# The best single-metal compromise for thermionic n and p contacts

**What is being minimised.** One metal, here a silicide, contacts an n-type and a p-type region of the same semiconductor. We treat its electron barrier $\phi_n$ as a free parameter and seek the value that makes the sum of the two zero-bias contact resistivities least. Barrier heights are energies, $q>0$ is the elementary charge, $h$ is Planck's constant, $k_B$ is Boltzmann's constant, and both contacts are at temperature $T$.

**The premises.**

1. The same interface forms on both regions. The metal Fermi level $E_F$ has one position relative to the band edges $E_{c0}$ and $E_{v0}$ at the interface, independent of doping and bias. Both regions have the gap $E_g$.
2. Each region is uniformly doped and nondegenerate, with fully ionised dopants, and is depleted next to the metal. The top of the barrier lies at the interface; the model has no image force.
3. Each band is isotropic and parabolic, with twofold spin degeneracy and mass $m_n$ for electrons or $m_p$ for holes.
4. Carriers in band states at the top of the barrier cross the interface without reflection, and none tunnel below it. Those moving toward the metal are distributed according to the quasi-Fermi level of the semiconductor bulk, and those moving away from it according to $E_F$.
5. The current is carried by majority carriers and is uniform over each contact. The model has no minority injection and no recombination in the depletion layer.
6. The top of each barrier lies many $k_BT$ from both Fermi levels, so that Boltzmann occupations apply.

**Why the barriers add up to the gap.** An electron at the metal Fermi level needs the energy $\phi_n=E_{c0}-E_F$ to enter the conduction band. A hole needs $\phi_p=E_F-E_{v0}$ to enter the valence band. These barriers belong to two different contacts, and it is premise 1 that lets us use the same $E_F-E_{v0}$ in both. Adding them cancels $E_F$:

$$\phi_n+\phi_p=E_{c0}-E_{v0}=E_g. \tag{1}$$

No relation between the barrier and the metal work function has been used. Equation (1) therefore holds whether or not interface states pin the Fermi level, provided premise 1 is met.

**Where the Richardson constant comes from.** Let $z$ point toward the metal, and let $\mu$ be the Fermi level that fills the electron states with momentum $p_z>0$ at the interface. There are $2\,d^3p/h^3$ states per unit volume in a momentum element, and each moves toward the metal at the speed $p_z/m_n$. The charge flux has the magnitude

$$j(\mu)=\frac{2q}{h^3}\,e^{-(E_{c0}-\mu)/k_BT}\int_{p_z>0}\frac{p_z}{m_n}\,e^{-p^2/2m_nk_BT}\,d^3p .$$

The integral factorises. Each of the two directions along the interface gives a Gaussian integral equal to $\sqrt{2\pi m_nk_BT}$. In the normal direction the substitution $\varepsilon_z=p_z^2/2m_n$ turns $(p_z/m_n)\,dp_z$ into $d\varepsilon_z$, and the integral is $k_BT$. Multiplying the three factors gives

$$j(\mu)=A_nT^2e^{-(E_{c0}-\mu)/k_BT},\qquad A_n=\frac{4\pi q\,m_nk_B^2}{h^3}. \tag{2}$$

For holes the kinetic energy is counted downward from $E_{v0}$. The same integral gives $A_pT^2e^{-(\mu-E_{v0})/k_BT}$, with $m_p$ in place of $m_n$ in the Richardson constant. Thus $A_n/A_p=m_n/m_p$.

**Why one current law serves both contacts.** Let $V$ be the voltage across the depletion layer, with $V$ and the current density counted positive in the forward direction. On n-type material this means that the metal is positive, and the electron quasi-Fermi level lies at $E_F+qV$. By premise 4 the net current density is $j(E_F+qV)-j(E_F)$.

On p-type material forward bias means that the metal is negative. The hole quasi-Fermi level lies at $E_F-qV$, and its distance from $E_{v0}$ is $\phi_p-qV$. In both cases forward bias multiplies the flux out of the semiconductor by $e^{qV/k_BT}$ and leaves the returning flux unchanged. With $i=n$ or $p$,

$$J_i=A_iT^2e^{-\phi_i/k_BT}\left(e^{qV/k_BT}-1\right). \tag{3}$$

**Where one power of the temperature goes.** The contact resistivity is defined as $\rho_i=(dJ_i/dV)^{-1}$ at $V=0$, and has the dimension of resistance times area. Differentiating the bracket in (3) brings down $q/k_BT$, which removes one factor of $T$:

$$\rho_i=\frac{k_B}{qA_iT}\,e^{\phi_i/k_BT}. \tag{4}$$

This is the coefficient in the linear law $V=\rho_iJ_i$, obtained from (3) for $|qV|\ll k_BT$. Two contacts of equal area $S$ that carry the same current then contribute the series resistance $(\rho_n+\rho_p)/S$. At fixed area, the quantity to minimise is $\rho_\Sigma=\rho_n+\rho_p$.

**What the Boltzmann premise costs.** Keep the Fermi function $f$ in the flux integral. With $\varepsilon_\parallel$ the kinetic energy along the interface, the transverse momentum element is $2\pi m_i\,d\varepsilon_\parallel$. The zero-bias conductance per area becomes

$$\frac{4\pi q^2m_i}{h^3}\int_0^\infty\!\!\int_0^\infty\left[-f'(\phi_i+\varepsilon_z+\varepsilon_\parallel)\right]d\varepsilon_\parallel\,d\varepsilon_z=\frac{qA_iT}{k_B}\ln(1+u),$$

where $f(E)=1/(1+e^{E/k_BT})$ and $u=e^{-\phi_i/k_BT}$. The inner integral gives $f(\phi_i+\varepsilon_z)$, and the outer one gives $k_BT\ln(1+u)$. Equation (4) replaces $\ln(1+u)$ by $u$. Since $u-u^2/2<\ln(1+u)<u$, the Fermi–Dirac conductance falls short of $1/\rho_i$ by a fraction less than $u/2$.

**Why the doping is missing.** Integrating the Boltzmann occupation over all momenta gives the effective density of states $N_c=2(2\pi m_nk_BT/h^2)^{3/2}$, and likewise $N_v$ with $m_p$. For a donor density $N_D$, the bulk conduction edge lies $k_BT\ln(N_c/N_D)$ above the Fermi level. The equilibrium band bending is therefore

$$B_n=\phi_n-k_BT\ln(N_c/N_D). \tag{5}$$

The electron density at the interface is $n_s=N_De^{-B_n/k_BT}=N_ce^{-\phi_n/k_BT}$. More donors supply more electrons but increase the band bending by just the amount that cancels the gain. Doping still enters through premise 2, which requires $N_D\ll N_c$ and $B_n>0$. For an acceptor density $N_A$ the conditions are $N_A\ll N_v$ and $B_p=\phi_p-k_BT\ln(N_v/N_A)>0$.

**The product is fixed before any minimising is done.** Multiply the two resistivities (4) and use (1). The barriers enter through their sum, so that

$$\rho_n\rho_p=\rho_0^2,\qquad \rho_0=\frac{k_B}{qT\sqrt{A_nA_p}}\,e^{E_g/2k_BT}. \tag{6}$$

A change of metal that divides one resistivity by some factor multiplies the other by the same factor.

**The stationary point.** Eliminating $\phi_p$ with (1) leaves a function of one variable:

$$\rho_\Sigma(\phi_n)=\frac{k_B}{qT}\left[\frac{e^{\phi_n/k_BT}}{A_n}+\frac{e^{(E_g-\phi_n)/k_BT}}{A_p}\right].$$

Its derivative is $(\rho_n-\rho_p)/k_BT$, which vanishes when the two resistivities are equal. Taking the logarithm of $\rho_n=\rho_p$ gives $(2\phi_n-E_g)/k_BT=\ln(A_n/A_p)$. Hence

$$\boxed{\phi_n^*=\frac{E_g}{2}+\frac{k_BT}{2}\ln\frac{A_n}{A_p}},\qquad \phi_p^*=\frac{E_g}{2}-\frac{k_BT}{2}\ln\frac{A_n}{A_p}. \tag{7}$$

This point lies inside the gap if $k_BT\,|\ln(A_n/A_p)|<E_g$. Premise 6 asks for more, namely that both barriers in (7) be large compared with $k_BT$.

**Why it is the global minimum.** Write $\phi_n=\phi_n^*+\delta$, so that $\phi_p=\phi_p^*-\delta$. Substitution in (4) gives $\rho_n=\rho_0e^{\delta/k_BT}$ and $\rho_p=\rho_0e^{-\delta/k_BT}$, and therefore

$$\rho_\Sigma=2\rho_0\cosh\frac{\delta}{k_BT}. \tag{8}$$

The hyperbolic cosine equals 1 at $\delta=0$ and exceeds 1 at every other real $\delta$. Under premises 1 to 6 the least sum is thus

$$\boxed{\rho_{\Sigma,\min}=\frac{2k_B}{qT\sqrt{A_nA_p}}\exp\!\left(\frac{E_g}{2k_BT}\right)}. \tag{9}$$

Each contact contributes half of it. The larger of the two resistivities is $\rho_0e^{|\delta|/k_BT}$, so the same barrier also minimises the worse contact.

**The sign of the shift.** If $A_n>A_p$, electrons carry the larger flux over a barrier of given height. Equal resistivities then require the electrons to have the higher barrier. Since $E_F=E_{c0}-\phi_n$, the best Fermi level lies below midgap, toward the valence band.

A metal aligned at midgap has $\delta=-\tfrac12k_BT\ln(A_n/A_p)$. By (8) its sum exceeds the minimum by the factor

$$\frac{\rho_\Sigma(E_g/2)}{\rho_{\Sigma,\min}}=\frac{A_n+A_p}{2\sqrt{A_nA_p}}, \tag{10}$$

the ratio of the arithmetic to the geometric mean of the Richardson constants.

**How wide the minimum is.** Equation (8) keeps the sum within twice its least value as long as

$$|\delta|\le k_BT\,\operatorname{arcosh}2=k_BT\ln\left(2+\sqrt3\right). \tag{11}$$

This tolerance contains neither the gap nor the masses.

**What unequal areas would change.** With areas $S_n$ and $S_p$ the series resistance is $\rho_n/S_n+\rho_p/S_p$. This has the form already minimised, with $A_iS_i$ in place of $A_i$. The logarithm in (7) becomes $\ln(A_nS_n/A_pS_p)$, and the least resistance is $2\rho_0/\sqrt{S_nS_p}$. At fixed $S_n+S_p$ the product $S_nS_p$ is greatest for $S_n=S_p$. When the barrier can be chosen freely, equal areas are therefore the best division of a given total area.

**What an interface layer has to do to beat the bound.** Relax premise 1 by letting interface layers lower the electron barrier of the n contact by $\Delta_n$ and the hole barrier of the p contact by $\Delta_p$. Keep the other premises and the Richardson constants. The resistivities become $\rho_0e^{(\delta-\Delta_n)/k_BT}$ and $\rho_0e^{-(\delta+\Delta_p)/k_BT}$. Factoring out their geometric mean gives

$$\rho_\Sigma=2\rho_0\,e^{-(\Delta_n+\Delta_p)/2k_BT}\cosh\frac{\delta-\tfrac12(\Delta_n-\Delta_p)}{k_BT}. \tag{12}$$

A dipole layer common to both contacts shifts both band edges by the same energy relative to $E_F$, so that $\Delta_p=-\Delta_n$. It can bring a given metal to the optimum, but it leaves the least value (9) unchanged. Going below (9) requires $\Delta_n+\Delta_p>0$, which for dipole layers means different layers on the two contacts. Each factor of ten in the minimum takes a reduction of $2k_BT\ln10$ in the sum of the barriers.

**Numerical illustration: one silicide on lightly doped silicon.** Take $T=$ 300 K, so that $k_BT=$ 25.9 meV, and the compiled silicon gap $E_g=$ 1.12 eV (Wing 2021). The remaining inputs are assumed parameters of a model: masses $m_n$ and $m_p$ of 0.9 and 0.3 free-electron masses, dopant densities $N_D=N_A=$ 10¹⁶ cm⁻³, and an area of 1 µm² for each contact. The results are those of this model, with the silicide barrier as the free parameter.

Equation (2) gives $A_n=$ 108 A cm⁻² K⁻² and $A_p=$ 36.1 A cm⁻² K⁻². By (7) the best Fermi level lies 14.2 meV below midgap, with $\phi_n^*=$ 0.574 eV and $\phi_p^*=$ 0.546 eV.

At this point $N_D/N_c=$ 4.7 × 10⁻⁴ and $N_A/N_v=$ 0.0024, and the band bendings are $B_n=$ 0.376 eV and $B_p=$ 0.390 eV. Both regions are thus nondegenerate and depleted, as premise 2 requires. The bound $u/2$ on the error of the Boltzmann form is 3.4 × 10⁻¹⁰ for the lower of the two barriers.

Equation (4) gives the following resistivities at the optimum, at midgap, and with $\phi_n$ displaced by 0.1 eV to either side of the optimum.

| Choice of $\phi_n$ | $\phi_n$ (eV) | $\rho_n$ (Ω cm²) | $\rho_p$ (Ω cm²) | $\rho_\Sigma$ (Ω cm²) |
|---|---|---|---|---|
| Lowered | 0.474 | 0.246 | 563 | 563 |
| Midgap | 0.560 | 6.79 | 20.4 | 27.2 |
| Optimum | 0.574 | 11.8 | 11.8 | 23.5 |
| Raised | 0.674 | 563 | 0.246 | 563 |

The midgap choice costs the factor 1.15 of (10), and either displacement costs the factor 23.9 of (8). By (11) the sum stays within twice its minimum for $|\delta|$ up to 34.0 meV.

The least sum (9) is 23.5 Ω cm², which for the assumed area is a series resistance of 2.35 × 10⁹ Ω. No choice of a single silicide gives less within the model, and by (12) each factor of ten below this value requires 119 meV to be removed from $\phi_n+\phi_p$.

The electron barrier $\phi_n$ is varied in the plot of $\rho_n$, $\rho_p$ and their sum, at $T=$ 300 K and $E_g=$ 1.12 eV with the masses held at their assumed values. On the logarithmic scale the two resistivities are straight lines of opposite slope, which cross at $\phi_n^*$, 14.2 meV above $E_g/2$. The sum has its least value of 23.5 Ω cm² at this barrier and approaches the resistivity of the worse contact on either side.

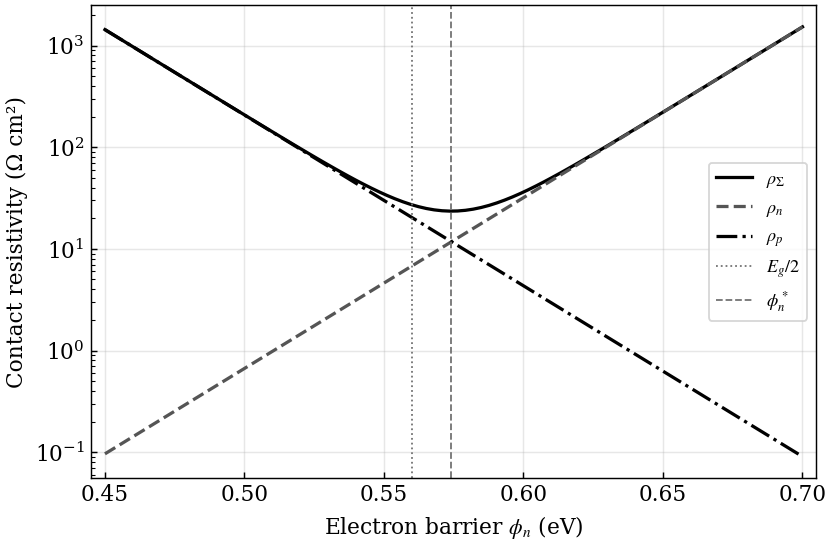

